Dear colleague,

In the model alloy defined below, your bipolar transistor base with 25 percent germanium is unstrained on silicon when it holds 3.09 percent substitutional carbon, one carbon atom for every 8.09 germanium atoms.

## The problem

Your base is a layer of $\mathrm{Si}_{1-x-y}\mathrm{Ge}_x\mathrm{C}_y$ with $x=0.25$ and thickness $h=30$ nm on a Si(001) substrate. Compositions are counted per lattice site, and $y$ is the fraction of sites occupied by carbon, that is, the substitutional carbon. I adopt four premises, which set the range of validity of all that follows.

1. Substrate and layer have the diamond structure, with eight sites per cubic cell. The stress-free lattice parameter $a$ of the alloy is the composition-weighted mean of the parameters of its elements (Vegard's rule). Dopants and carbon atoms off the lattice sites are assigned no effect on $a$.
2. The layer is coherent: its in-plane lattice parameter equals that of the substrate. The substrate is rigid and unstrained. The layer is laterally uniform and unbounded, and its top surface is free of load.
3. The layer is a linearly elastic continuum of cubic symmetry, with stiffness constants independent of composition. Strain and stress are averages over many cells.
4. All data refer to one temperature.

The six values in the table are assumed, rounded parameters of the model. Every number derived from them is a result for the model, not a measured property of the real alloy.

| Assumed parameter | Value |
|---|---|
| Lattice parameter $a_{\mathrm{Si}}$ | 5.43 Å |
| Lattice parameter $a_{\mathrm{Ge}}$ | 5.66 Å |
| Lattice parameter $a_{\mathrm{C}}$ | 3.57 Å |
| Lattice parameter $a_{\mathrm{Sn}}$ | 6.49 Å |
| Layer stiffness $C_{11}$ | 160 GPa |
| Layer stiffness $C_{12}$ | 60 GPa |

**(a)** Derive the ratio $x/y$ at which the misfit vanishes, and find the carbon fraction and number density that match your base to silicon. Find how the ratio responds to a change of 0.01 Å in $a_{\mathrm{Ge}}$ or $a_{\mathrm{C}}$.

**(b)** Find the strains, the stress and the elastic energy per unit area without carbon, with $y_1=0.01$, and at the matched composition.

**(c)** Find the composition errors that keep the magnitude of the misfit within $f_{\max}=0.02$ percent.

**(d)** Suppose that one of your wafers contains 1.0 percent carbon in total. In the symmetric 004 X-ray reflection at wavelength $\lambda=1.54$ Å, take as a made-up reading that the Bragg angle of the layer lies 0.53° below that of the substrate. Find the substitutional carbon fraction.

**(e)** Let the germanium fraction instead rise linearly from zero to 0.25 across the base. Find the uniform carbon fraction that minimizes the elastic energy, and the energy that remains.

**(f)** Apply the result of (a) to a SiGeSn layer with a tin fraction of 0.04 on a germanium substrate.

## The solution

### (a) The zero-misfit ratio

Take a host H with two solutes A and B at site fractions $c_A$ and $c_B$, grown on a substrate of pure H. Vegard's rule gives

$$
\begin{aligned}
a&=(1-c_A-c_B)\,a_H+c_A a_A+c_B a_B\\
&=a_H+c_A\,(a_A-a_H)+c_B\,(a_B-a_H).
\end{aligned}
\tag{1}
$$

I define the misfit with the substrate in the denominator,

$$
f=\frac{a-a_H}{a_H},
\tag{2}
$$

so that $f>0$ means a layer whose stress-free cell is larger than the cell of the substrate. The misfit vanishes when the two solute terms in (1) cancel. Both fractions are positive, so cancellation of two nonzero terms requires one solute with a lattice parameter above that of the host and one with a parameter below it. For $a_A>a_H>a_B$ the condition $c_A(a_A-a_H)=c_B(a_H-a_B)$ becomes

$$
\boxed{\;\frac{c_A}{c_B}=\frac{a_H-a_B}{a_A-a_H}\;}
\tag{3}
$$

This fixes the ratio of the solutes and leaves their sum free, subject to $c_A+c_B\le 1$. The matched alloys therefore lie on a straight line through the pure host in the composition triangle. Neither the thickness nor the stiffness enters (3).

For your base, H is silicon, A is germanium and B is carbon. I call the matching ratio $R$:

$$
R=\frac{a_{\mathrm{Si}}-a_{\mathrm{C}}}{a_{\mathrm{Ge}}-a_{\mathrm{Si}}}
=\frac{1.86\ \text{Å}}{0.23\ \text{Å}}=8.09.
\tag{4}
$$

The matching carbon fraction is $y_0=x/R=3.09$ percent, which leaves 71.9 percent of the sites to silicon. The matched cell has the volume $a_{\mathrm{Si}}^3$ and eight sites, so the carbon number density is $8y_0/a_{\mathrm{Si}}^3$, or 1.54 × 10²¹ cm⁻³.

For any other composition, (1), (2) and (4) combine into

$$
f=\beta\,(x-Ry),\qquad
\beta=\frac{a_{\mathrm{Ge}}-a_{\mathrm{Si}}}{a_{\mathrm{Si}}}=0.0424.
\tag{5}
$$

Your ternary layer thus has the misfit of a carbon-free layer with the effective germanium fraction $x-Ry$.

The response of $R$ to the assumed parameters follows by differentiating the logarithm of (4) at fixed $a_{\mathrm{Si}}$:

$$
\frac{\delta R}{R}=-\frac{\delta a_{\mathrm{Ge}}}{a_{\mathrm{Ge}}-a_{\mathrm{Si}}}-\frac{\delta a_{\mathrm{C}}}{a_{\mathrm{Si}}-a_{\mathrm{C}}}.
$$

To first order, raising $a_{\mathrm{Ge}}$ by 0.01 Å lowers $R$ by 4.3 percent, while the same rise in $a_{\mathrm{C}}$ lowers it by 0.54 percent. The ratio is $R$ times more sensitive to the germanium parameter than to the carbon parameter.

### (b) Strain, stress and stored energy

I measure strain from the stress-free alloy and count tension as positive. Axes 1 and 2 are the cube axes in the plane of the layer, and axis 3 is the growth direction. Coherence stretches or compresses both in-plane cell edges from $a$ to $a_{\mathrm{Si}}$, so

$$
\varepsilon_1=\varepsilon_2=\varepsilon_\parallel=\frac{a_{\mathrm{Si}}-a}{a}=-\frac{f}{1+f}.
\tag{6}
$$

Neither the substrate nor the free surface imposes a shear. The elastic energy density of the cubic layer is then

$$
w=\tfrac12 C_{11}\left(\varepsilon_1^2+\varepsilon_2^2+\varepsilon_3^2\right)+C_{12}\left(\varepsilon_1\varepsilon_2+\varepsilon_2\varepsilon_3+\varepsilon_3\varepsilon_1\right),
$$

and the normal stresses are $\sigma_i=\partial w/\partial\varepsilon_i$. Force balance in a laterally uniform layer makes $\sigma_3$ independent of depth, and the free surface sets it to zero. Writing $\varepsilon_\perp$ for $\varepsilon_3$, we have $C_{11}\varepsilon_\perp+2C_{12}\varepsilon_\parallel=0$, or

$$
\varepsilon_\perp=-K\varepsilon_\parallel,\qquad K=\frac{2C_{12}}{C_{11}}=0.75.
\tag{7}
$$

The in-plane stress is $\sigma=(C_{11}+C_{12})\varepsilon_\parallel+C_{12}\varepsilon_\perp$. Inserting (7) gives

$$
\sigma=M\varepsilon_\parallel,\qquad
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=175\ \text{GPa}.
\tag{8}
$$

Since $w$ is quadratic in the strains, $w=\tfrac12\sum_i\sigma_i\varepsilon_i$. The two in-plane terms are equal and the third is zero, so $w=M\varepsilon_\parallel^2$, and the energy per unit area is

$$
U=M\varepsilon_\parallel^2\,h.
\tag{9}
$$

For $y=y_1$ the effective germanium fraction is $x-Ry_1=0.169$, and (5) gives $f=0.716$ percent. Equations (6) and (9) then give

$$
U=(175\ \text{GPa})\,(−0.711\,\%)^2\,(30\ \text{nm})=0.266\ \mathrm{J/m^2}.
$$

The same steps fill the other columns of the table.

| Quantity | $y=0$ | $y=y_1$ | $y=y_0$ |
|---|---|---|---|
| Stress-free parameter $a$ (Å) | 5.487 | 5.469 | 5.430 |
| Misfit $f$ (percent) | 1.06 | 0.716 | 0 |
| $\varepsilon_\parallel$ (percent) | −1.05 | −0.711 | 0 |
| $\varepsilon_\perp$ (percent) | 0.786 | 0.533 | 0 |
| Stress $\sigma$ (GPa) | −1.83 | −1.24 | 0 |
| Energy $U$ (J/m²) | 0.576 | 0.266 | 0 |

The carbon fraction $y_1$ removes 32.3 percent of the misfit and 53.9 percent of the stored energy. By (5), (6) and (8), your layer is under in-plane compression for $y<y_0$ and under tension for $y>y_0$.

### (c) The composition window

Let your growth run deliver $x+\delta x$ and $y_0+\delta y$. Because $x=Ry_0$, equation (5) reduces to

$$
f=\beta\,(\delta x-R\,\delta y)=\beta x\left(\frac{\delta x}{x}-\frac{\delta y}{y_0}\right).
$$

Equal relative errors in the two solutes cancel. The requirement $|f|\le f_{\max}$ limits their difference:

$$
\left|\frac{\delta x}{x}-\frac{\delta y}{y_0}\right|\le\frac{f_{\max}}{\beta x}=1.89\,\%.
$$

With germanium on target, you may miss the carbon fraction by $f_{\max}/(\beta R)$, which is 0.058 percent of the lattice sites. With carbon on target, you may miss the germanium fraction by $f_{\max}/\beta$, which is 0.47 percent of the sites.

### (d) Substitutional carbon from the X-ray reading

The symmetric reflection measures the cell edge along the growth direction, $a_\perp=a(1+\varepsilon_\perp)$. Equations (6) and (7) turn this into $a_\perp=a+K(a-a_{\mathrm{Si}})$. Its excess over the substrate parameter is, by (2) and (5),

$$
D=a_\perp-a_{\mathrm{Si}}=(1+K)(a_{\mathrm{Ge}}-a_{\mathrm{Si}})(x-Ry).
\tag{10}
$$

The 004 spacing is $a_\perp/4$. I take the peak positions from Bragg's law without refraction, so that

$$
\sin\theta=\frac{2\lambda}{a_\perp}.
\tag{11}
$$

By (10) and (11), the layer peak coincides with the substrate peak at $x=Ry$ and lies at a smaller angle when the layer is compressed in the plane.

For the substrate, (11) with $a_{\mathrm{Si}}$ in place of $a_\perp$ gives a Bragg angle of 34.557°. A carbon-free base would lie 0.715° below it, and a base with all of your carbon on lattice sites would lie 0.487° below it. Your reading falls between these two offsets. It puts the layer at 34.027°, so that $a_\perp=5.5042$ Å and $D=0.0742$ Å. Solving (10) for $y$ gives

$$
\begin{aligned}
y&=\frac1R\left[x-\frac{D}{(1+K)(a_{\mathrm{Ge}}-a_{\mathrm{Si}})}\right]\\
&=\frac{1}{8.09}\left[0.25-\frac{0.0742\ \text{Å}}{1.75\times 0.23\ \text{Å}}\right]=0.81\,\%.
\end{aligned}
$$

In the model, therefore, 81 percent of the carbon in this wafer occupies lattice sites.

The reading determines the combination $x-Ry$, so the inference needs an independent value of $x$. A layer with all its carbon on lattice sites and 26.5 percent germanium would put the peak at the same angle.

Equation (10) also lets you measure $R$. Take two coherent layers with the same $x$, one without carbon and one with a known substitutional fraction $y$, and call their excesses $D_0$ and $D_y$. The prefactor cancels in the quotient $D_y/D_0=1-Ry/x$, which leaves

$$
R=\frac{x}{y}\left(1-\frac{D_y}{D_0}\right).
$$

This expression requires no value for $a_{\mathrm{Ge}}$, $a_{\mathrm{C}}$ or the stiffness constants.

### (e) A graded base

Measure $z$ from the germanium-free face, so that the local germanium fraction is $xz/h$, with $x=0.25$ now the peak value. Each slice has the in-plane parameter of the substrate and $\sigma_3=0$, so (5) to (8) hold slice by slice. In this part I work to first order in the misfit, where (6) reads $\varepsilon_\parallel=-f$. For uniform carbon,

$$
\sigma(z)=-M\beta\left(\frac{xz}{h}-Ry\right).
$$

Integration across the base gives the in-plane force per unit width, $F$, and the energy per unit area:

$$
F=\int_0^h\sigma\,dz=-M\beta h\left(\frac x2-Ry\right),
$$

$$
U=\int_0^h\frac{\sigma^2}{M}\,dz=M\beta^2h\left[\left(\frac x2-Ry\right)^2+\frac{x^2}{12}\right].
\tag{12}
$$

The energy is least, and the force vanishes, when the mean germanium fraction obeys the matching ratio. This happens at $y=x/(2R)=1.55$ percent. The remaining energy is $M\beta^2hx^2/12=0.0491$ J/m². Setting $y=0$ in (12) gives $M\beta^2hx^2/3=0.196$ J/m², so the best uniform carbon fraction leaves one quarter of the energy of the carbon-free ramp.

Compared with your uniform base, the graded base stores less energy without carbon, but no uniform carbon fraction frees it of strain. The plot shows $U$ against $y$ from (9) and (12), both for $h=30$ nm, with $x=0.25$ as the uniform or the peak germanium fraction. The energy of the uniform base falls to zero at $y_0=3.09$ percent, while that of the graded base reaches its minimum of 0.0491 J/m² at half that carbon fraction.

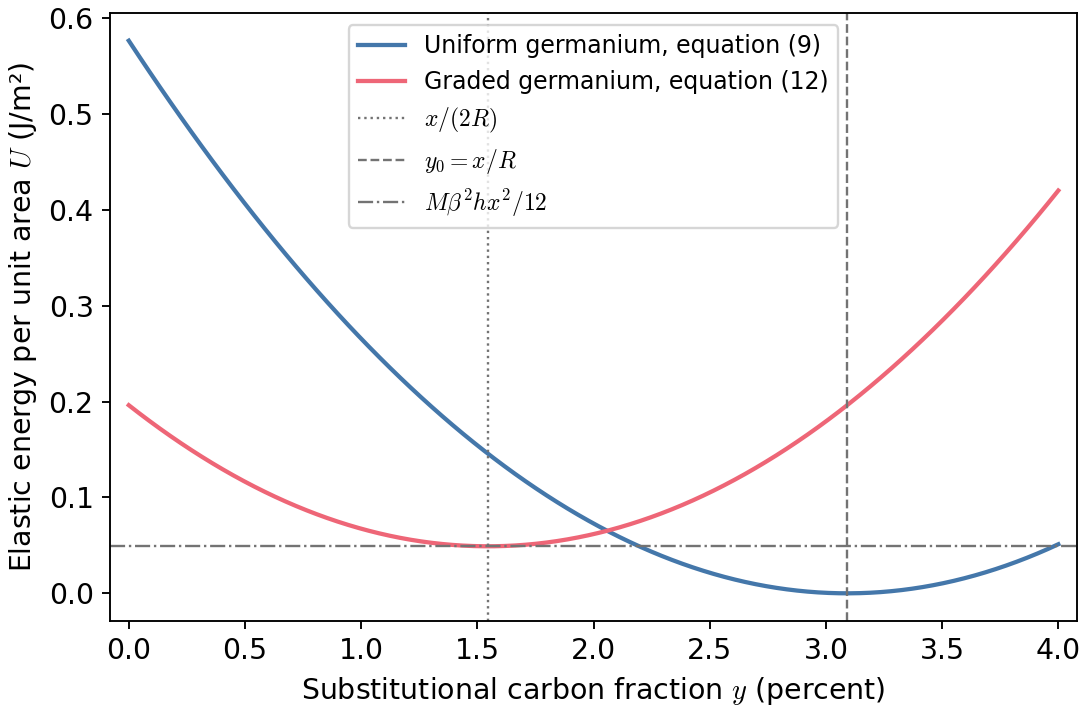

At this optimum the stress runs linearly from a tension of $M\beta x/2=0.927$ GPa at the germanium-free face to a compression of the same magnitude at the opposite face. To remove the stress at every depth, you must grade the carbon in proportion to the germanium, $y(z)=xz/(Rh)$.

### (f) SiGeSn matched to germanium

Write the alloy as $\mathrm{Ge}_{1-u-v}\mathrm{Si}_u\mathrm{Sn}_v$ and keep the four premises, with germanium as host and substrate. The assumed parameters satisfy $a_{\mathrm{Sn}}>a_{\mathrm{Ge}}>a_{\mathrm{Si}}$, so tin takes the role of A and silicon that of B. Equation (3) gives the tin-to-silicon ratio

$$
\frac{v}{u}=\frac{a_{\mathrm{Ge}}-a_{\mathrm{Si}}}{a_{\mathrm{Sn}}-a_{\mathrm{Ge}}}
=\frac{0.23\ \text{Å}}{0.83\ \text{Å}}=0.277,
$$

or 3.61 silicon atoms for each tin atom. With $v=0.04$, the model layer is unstrained on germanium when it contains 14.4 percent silicon and 81.6 percent germanium.